# Can a fuel cell be more than 100 percent efficient?

## The claim and its terms

**Student:** The methanol cell is credited with an efficiency $\Delta G/\Delta H$. Why divide a free energy by an enthalpy?

**Lecturer:** Because one is the work you can get and the other is the heat the same fuel would release without doing electrical work. Start with the reaction, with water formed as a liquid:

$$\mathrm{CH_3OH(l)}+\tfrac32\,\mathrm{O_2(g)}\to\mathrm{CO_2(g)}+2\,\mathrm{H_2O(l)}.$$

At the anode, in an acid electrolyte,

$$\mathrm{CH_3OH}+\mathrm{H_2O}\to\mathrm{CO_2}+6\,\mathrm{H^+}+6\,e^-,$$

and at the cathode

$$\tfrac32\,\mathrm{O_2}+6\,\mathrm{H^+}+6\,e^-\to3\,\mathrm{H_2O}.$$

Their sum is the reaction above, so $n=6$ electrons pass per formula unit.

**Student:** What do the deltas refer to?

**Lecturer:** To one mole of reaction as written, at temperature $T$ and constant pressure $p$. Let the cell hold so large a stock that one mole of reaction leaves its composition unchanged. The reversible voltage $E$ is positive when the cell drives the reaction forward. $Q$ is heat absorbed by the cell, and $W$ is electrical work delivered by it. The reaction is exothermic, $\Delta H<0$. I define

$$\eta=\frac{W_{\max}}{-\Delta H},\qquad E_{\rm tn}=-\frac{\Delta H}{nF}.$$

The second quantity is the thermoneutral voltage. The claim is

$$\boxed{\;\eta=\frac{\Delta G}{\Delta H}=\frac{E}{E_{\rm tn}}=1-\frac{T\Delta S}{\Delta H}\;}$$

with three consequences. First, $\eta>1$ if $\Delta S>0$. Second, if $\Delta S<0$ and $\Delta H$ and $\Delta S$ are constant, $\eta$ is the Carnot factor $1-T/T^*$ with $T^*=\Delta H/\Delta S$. Third, if $\Delta S<0$, electrolysis at a voltage between $E$ and $E_{\rm tn}$ absorbs heat.

**Student:** I'd like numbers to argue with.

**Lecturer:** Take a model methanol/O₂ cell with assumed values $\Delta H$ = −720 kJ/mol and $\Delta S$ = −80 J/(mol K), both independent of temperature, at $T$ = 300 K. Every number below belongs to this model or to a stated variation of it.

## First derivation: one discharge in one heat bath

**Student:** Where do we start?

**Lecturer:** With the first law for one mole of reaction. The cell does two kinds of work, electrical and expansion. With internal energy $U$ and volume $v$,

$$\Delta U=Q-p\,\Delta v-W.$$

At constant pressure $\Delta H=\Delta U+p\,\Delta v$, hence

$$W=Q-\Delta H.\tag{1}$$

**Student:** That permits any amount of work, provided that $Q$ is large enough.

**Lecturer:** The second law limits $Q$. The cell exchanges heat with a single bath at $T$, and it begins and ends at $T$. Clausius's inequality then reads

$$Q\le T\Delta S,\tag{2}$$

with equality for a reversible discharge. Insert it in (1):

$$W\le-\Delta H+T\Delta S=-\Delta G.\tag{3}$$

In the reversible limit a charge $nF$ passes through the voltage $E$, so $W_{\max}=nFE=-\Delta G$. Divide by $-\Delta H=nFE_{\rm tn}$:

$$\eta=\frac{nFE}{nFE_{\rm tn}}=\frac{\Delta G}{\Delta H}=\frac{\Delta H-T\Delta S}{\Delta H}=1-\frac{T\Delta S}{\Delta H}.\tag{4}$$

**Student:** And for the model cell?

**Lecturer:** Here they are:

| Quantity | Value |
|---|---|
| $\Delta G$ | −696 kJ/mol |
| $E$ | 1.202 V |
| $E_{\rm tn}$ | 1.244 V |
| $\eta$ | 0.967 |

The missing part of the enthalpy leaves as heat. Its amount is $-T\Delta S$ = 24.0 kJ/mol, even when the discharge is reversible.

**Student:** So the cell must give up some heat because its entropy falls. What if the entropy rises?

**Lecturer:** Then $\Delta S>0$ and $\Delta H<0$ make $-T\Delta S/\Delta H$ positive, and (4) gives $\eta>1$. Change the model: keep its enthalpy, but assume an entropy change of 80 J/(mol K). The efficiency becomes 1.033.

**Student:** More work out than energy in? That sounds like a violation of the first law.

**Lecturer:** Look at (1). The work is $-\Delta H+Q$, and now $Q=T\Delta S$ = 24.0 kJ/mol comes in from the bath. The definition of $\eta$ counts the enthalpy of the fuel as the input and leaves out the heat from the bath. Energy is conserved; the denominator omits one of its sources.

**Student:** Isn't turning heat from one bath into work forbidden by the second law?

**Lecturer:** It is forbidden for a cycle, in which the device returns to its initial state. Here reactants have become products. Their entropy has risen by $\Delta S$, which in the reversible case balances the entropy $Q/T$ lost by the bath.

**Student:** Now the Carnot factor. A fuel cell has one temperature, so where is the second one?

**Lecturer:** Return to $\Delta S<0$, with $\Delta H$ and $\Delta S$ constant. Their ratio $T^*=\Delta H/\Delta S$ is a positive temperature, and $\Delta G=\Delta H-T\Delta S$ vanishes there. Substitution in (4) gives

$$\eta=1-\frac{T}{T^*}.\tag{5}$$

This is the efficiency of a reversible engine with its source at $T^*$ and its sink at $T$. For $T<T^*$ we have $\Delta G<0$, so the cell delivers work. In the model $T^*$ = 9000 K, where the assumed constants have been carried all the way to that temperature.

**Student:** People say that fuel cells beat the Carnot limit. Do they?

**Lecturer:** Compare like with like. Suppose that the fuel is burned and that all of the heat $-\Delta H$ enters a reversible engine at an assumed temperature $T_{\rm h}$ = 1200 K, with its sink at $T$. The engine's efficiency is $1-T/T_{\rm h}$ = 0.750, below the cell's 0.967, because $T_{\rm h}<T^*$.

The plot below shows the reversible work per heat of reaction against the bath temperature $T$, with $\Delta H$ = −720 kJ/mol, for cells with $\Delta S$ = −80 and 80 J/(mol K) and for the engine with its source held at $T_{\rm h}$ = 1200 K. As $T$ rises, the cell with $\Delta S>0$ climbs further above 100 percent and the one with $\Delta S<0$ sinks slowly below it. The engine falls much faster and delivers nothing once $T$ reaches $T_{\rm h}$.

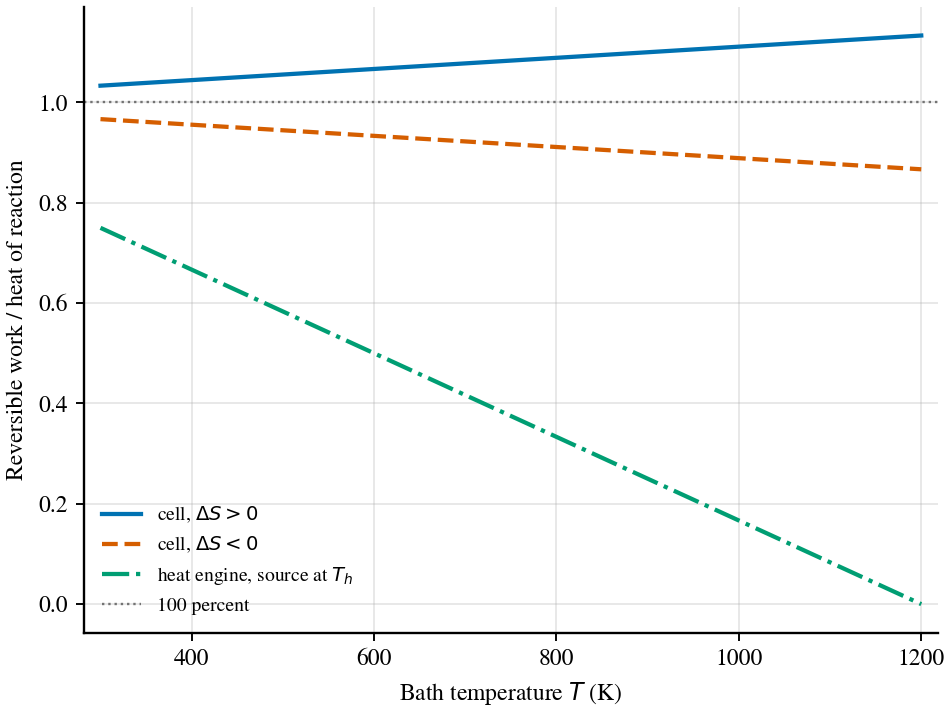

**Student:** Then I'll choose $T_{\rm h}$ above $T^*$ and beat your cell.

**Lecturer:** You would get the work $-\Delta H(1-T/T_{\rm h})$, which exceeds $-\Delta H(1-T/T^*)=-\Delta G$. But (3) holds for the burner and the cyclic engine together: they turn the same reactants into the same products at $T$ and $p$, and they exchange heat with the bath at $T$ alone. So (3) forbids handing over all of $-\Delta H$ above $T^*$. The cell and the engine obey the same second law.

**Student:** One consequence is left, electrolysis.

**Lecturer:** Run the reaction backwards with an applied voltage $V_{\rm a}$, assuming that all of the current serves this reverse reaction. The enthalpy change is $-\Delta H=nFE_{\rm tn}$, and the electrical work supplied is $nFV_{\rm a}$. The first law gives the heat absorbed:

$$Q_{\rm el}=nF\,(E_{\rm tn}-V_{\rm a}).\tag{6}$$

The entropy change is $-\Delta S$, so Clausius demands $Q_{\rm el}\le-T\Delta S$. Therefore

$$V_{\rm a}\ge E_{\rm tn}+\frac{T\Delta S}{nF}=E.$$

For $\Delta S<0$ we have $E<E_{\rm tn}$, and in the window $E\le V_{\rm a}<E_{\rm tn}$ the heat (6) is positive: the electrolyser draws heat from its bath.

**Student:** Even if the voltage is above $E$, so that the process is irreversible?

**Lecturer:** Yes. At $V_{\rm a}$ = 1.22 V, a voltage chosen inside the model's window, the absorbed heat is 13.7 kJ/mol. At $V_{\rm a}=E$ it is 24.0 kJ/mol. The irreversible excess of work, $nF(V_{\rm a}-E)$, replaces part of the heat that the bath would have supplied. At $E_{\rm tn}$ it has replaced all of it, and above $E_{\rm tn}$ heat is released. At 1.5 V the release is 148 kJ/mol.

**Student:** And for $\Delta S>0$?

**Lecturer:** Then $E>E_{\rm tn}$. The condition $V_{\rm a}\ge E$ puts $V_{\rm a}$ above $E_{\rm tn}$, and electrolysis releases heat at each permitted voltage.

**Student:** Why do some statements of this rule have absolute values?

**Lecturer:** If the electrolysis reaction is the one written forward, $\Delta G$ and $\Delta H$ change sign, and both voltages change sign with them. The magnitudes $|E|$ and $|E_{\rm tn}|$ stay the same.

## Second derivation: a cycle between two baths

**Student:** The first route took $\Delta S$ and $\Delta G$ as known. Suppose that I own a voltmeter and a thermostat, and distrust free energies.

**Lecturer:** Then let the cell itself be a heat engine. Write $Q(T)$ for the heat absorbed in a reversible discharge of one mole at $T$. Keep the pressure constant and run this cycle:

1. Discharge one mole reversibly at $T+\delta$. The work delivered is $nFE(T+\delta)$, and the heat absorbed is $Q(T+\delta)$.
2. Cool the cell to $T$ on open circuit.
3. Recharge one mole reversibly at $T$. The work delivered is $-nFE(T)$, and the heat absorbed is $-Q(T)$.
4. Warm the cell to $T+\delta$ on open circuit.

**Student:** Steps 2 and 4 cost heat too.

**Lecturer:** They do, and we keep it. Let the contents have heat capacity $C$ before the discharge and $C+\Delta C$ after it. Warming absorbs $\int C\,d\theta$, and cooling absorbs $-\int(C+\Delta C)\,d\theta$, with both integrals from $T$ to $T+\delta$. What remains is $-\int\Delta C\,d\theta$. A series of baths, each at the temperature of the cell, makes these steps reversible.

**Student:** And the expansion work?

**Lecturer:** Over a closed cycle at constant pressure it is $p$ times a net volume change of zero. Energy conservation for the cycle is therefore

$$nF\,[E(T+\delta)-E(T)]=Q(T+\delta)-Q(T)-\int_T^{T+\delta}\!\Delta C\,d\theta,$$

and Clausius's equality for a reversible cycle is

$$\frac{Q(T+\delta)}{T+\delta}-\frac{Q(T)}{T}-\int_T^{T+\delta}\frac{\Delta C}{\theta}\,d\theta=0.$$

Divide both by $\delta$ and let $\delta\to0$, with primes for derivatives with respect to $T$:

$$nFE'=Q'-\Delta C,\qquad \frac{Q'}{T}-\frac{Q}{T^2}-\frac{\Delta C}{T}=0.$$

The second equation says $Q'-\Delta C=Q/T$. Put this into the first:

$$nFE'=\frac{Q}{T}.\tag{7}$$

**Student:** The heat capacities have dropped out without being set to zero.

**Lecturer:** Right. Now apply the first law to a single reversible discharge. It gives $Q=\Delta H+nFE=nF(E-E_{\rm tn})$, and (7) becomes

$$E=E_{\rm tn}+TE'.\tag{8}$$

**Student:** How do I know that $E$ gives the maximum work? You haven't used the inequality.

**Lecturer:** Suppose that a discharge at $T$ delivered work at a voltage above $E$. Recharge the cell reversibly at $E$ and at the same $T$. The cell is back where it started, with net work gained from one bath. Kelvin's statement of the second law forbids that, so $W_{\max}=nFE$. Divide (8) by $E_{\rm tn}$:

$$\eta=\frac{E}{E_{\rm tn}}=1+\frac{TE'}{E_{\rm tn}}.\tag{9}$$

**Student:** So the voltage and its slope are enough.

**Lecturer:** Yes. In the model the slope is −0.138 mV/K. Subtract $T$ times this slope from $E$ = 1.202 V, and you get $E_{\rm tn}$ = 1.244 V, as in the table.

**Student:** Where are the other two forms of the boxed result?

**Lecturer:** Entropy is defined by reversible heat over temperature, so $\Delta S=Q/T=nFE'$. With $nFE_{\rm tn}=-\Delta H$, equation (9) becomes $\eta=1-T\Delta S/\Delta H$. The definition $\Delta G=\Delta H-T\Delta S$ then gives $\eta=\Delta G/\Delta H$. A voltage that rises with temperature means $\Delta S>0$ and $\eta>1$.

**Student:** And Carnot?

**Lecturer:** Let $\Delta H$ be constant, so that $E_{\rm tn}$ is constant too. Equation (8) can be written

$$\frac{d}{dT}\!\left(\frac{E}{T}\right)=\frac{E'}{T}-\frac{E}{T^2}=-\frac{E_{\rm tn}}{T^2}.$$

For $E'<0$ let $T^*$ be the temperature at which $E$ reaches zero. Integrate from $T$ to $T^*$:

$$\frac{E(T)}{T}=\int_T^{T^*}\frac{E_{\rm tn}}{\theta^2}\,d\theta
=E_{\rm tn}\left(\frac1T-\frac1{T^*}\right),$$

so $\eta=E/E_{\rm tn}=1-T/T^*$. The slope is $E'=-E_{\rm tn}/T^*$, and $\Delta S=nFE'=\Delta H/T^*$ returns $T^*=\Delta H/\Delta S$.

**Student:** That's still calculus. Is there an engine I can point to?

**Lecturer:** Yes, a finite version of the cycle. Recharge the cell at $T^*$, where $E=0$. No electrical work is needed, so the whole enthalpy $-\Delta H$ enters as heat from the source at $T^*$. Bring the charged cell to $T$ and discharge it there. It delivers $nFE$ and rejects $-T\Delta S$ to the sink. Then warm it back to $T^*$.

**Student:** And the heat for warming and cooling?

**Lecturer:** A constant $\Delta H$ at constant pressure means $\Delta C=0$, by Kirchhoff's law. At each temperature the cooling cell returns to the intermediate baths what the warming cell takes from them. The net exchange of heat is with the source and the sink, as in a Carnot engine. Per mole of reaction the model takes 720 kJ from the source, delivers 696 kJ as work and rejects 24.0 kJ. The ratio of work to source heat is $nFE/(-\Delta H)$, the very ratio that defines $\eta$.

**Student:** So the fuel arrives already charged, as if the hot half of the cycle had been done beforehand.

**Lecturer:** That is the meaning of (5) under these premises. The last item is electrolysis. If one could recharge at $V_{\rm a}<E$ and discharge reversibly at $E$, both at $T$, there would again be net work from one bath. Hence $V_{\rm a}\ge E$. The first law gives the absorbed heat $nF(E_{\rm tn}-V_{\rm a})$. By (8), $E'<0$ puts $E$ below $E_{\rm tn}$, and between the two voltages this heat is positive.

## Under load

**Student:** My cell delivers current at 0.5 V, not at $E$. Which formula do I use?

**Lecturer:** With that voltage as the given condition, and all of the methanol reacting by the six-electron path, the work is $nFV$. The efficiency is therefore $V/E_{\rm tn}$ = 0.402. Equation (1) gives the released heat,

$$-Q=nF(E_{\rm tn}-V)=-T\Delta S+nF(E-V),$$

or 431 kJ/mol in the model. The first term is the reversible heat, and the second is the work lost by discharging below $E$.

## What each route assumes

**Student:** Which premises do the routes share?

**Lecturer:** Both use the first and second laws, constant pressure, electrical and expansion work alone, a fixed composition, and $n$ electrons per formula unit with no side reaction. Both need $\Delta H<0$ for $\eta$ to be read as work per heat of reaction.

**Student:** And the first route by itself?

**Lecturer:** It assumes one bath at $T$, equal initial and final temperatures, and entropy as a state function with Clausius's inequality. It needs values at a single temperature and no derivative of $E$. Its inequality covers irreversible discharge directly.

**Student:** The second?

**Lecturer:** It assumes that the cell can be discharged and recharged reversibly over a range of temperatures, that its composition stays frozen on open circuit, and that $E$ and $Q$ are differentiable in $T$. It needs no prior value of $\Delta S$ or $\Delta G$, since the voltage and its slope supply them.

**Student:** And the Carnot form?

**Lecturer:** In both routes it adds $\Delta S<0$ and constant $\Delta H$ and $\Delta S$ from $T$ to $T^*$. The second route's finite engine also requires the cell to work reversibly at $T^*$. The boxed result at a single temperature needs none of these additions.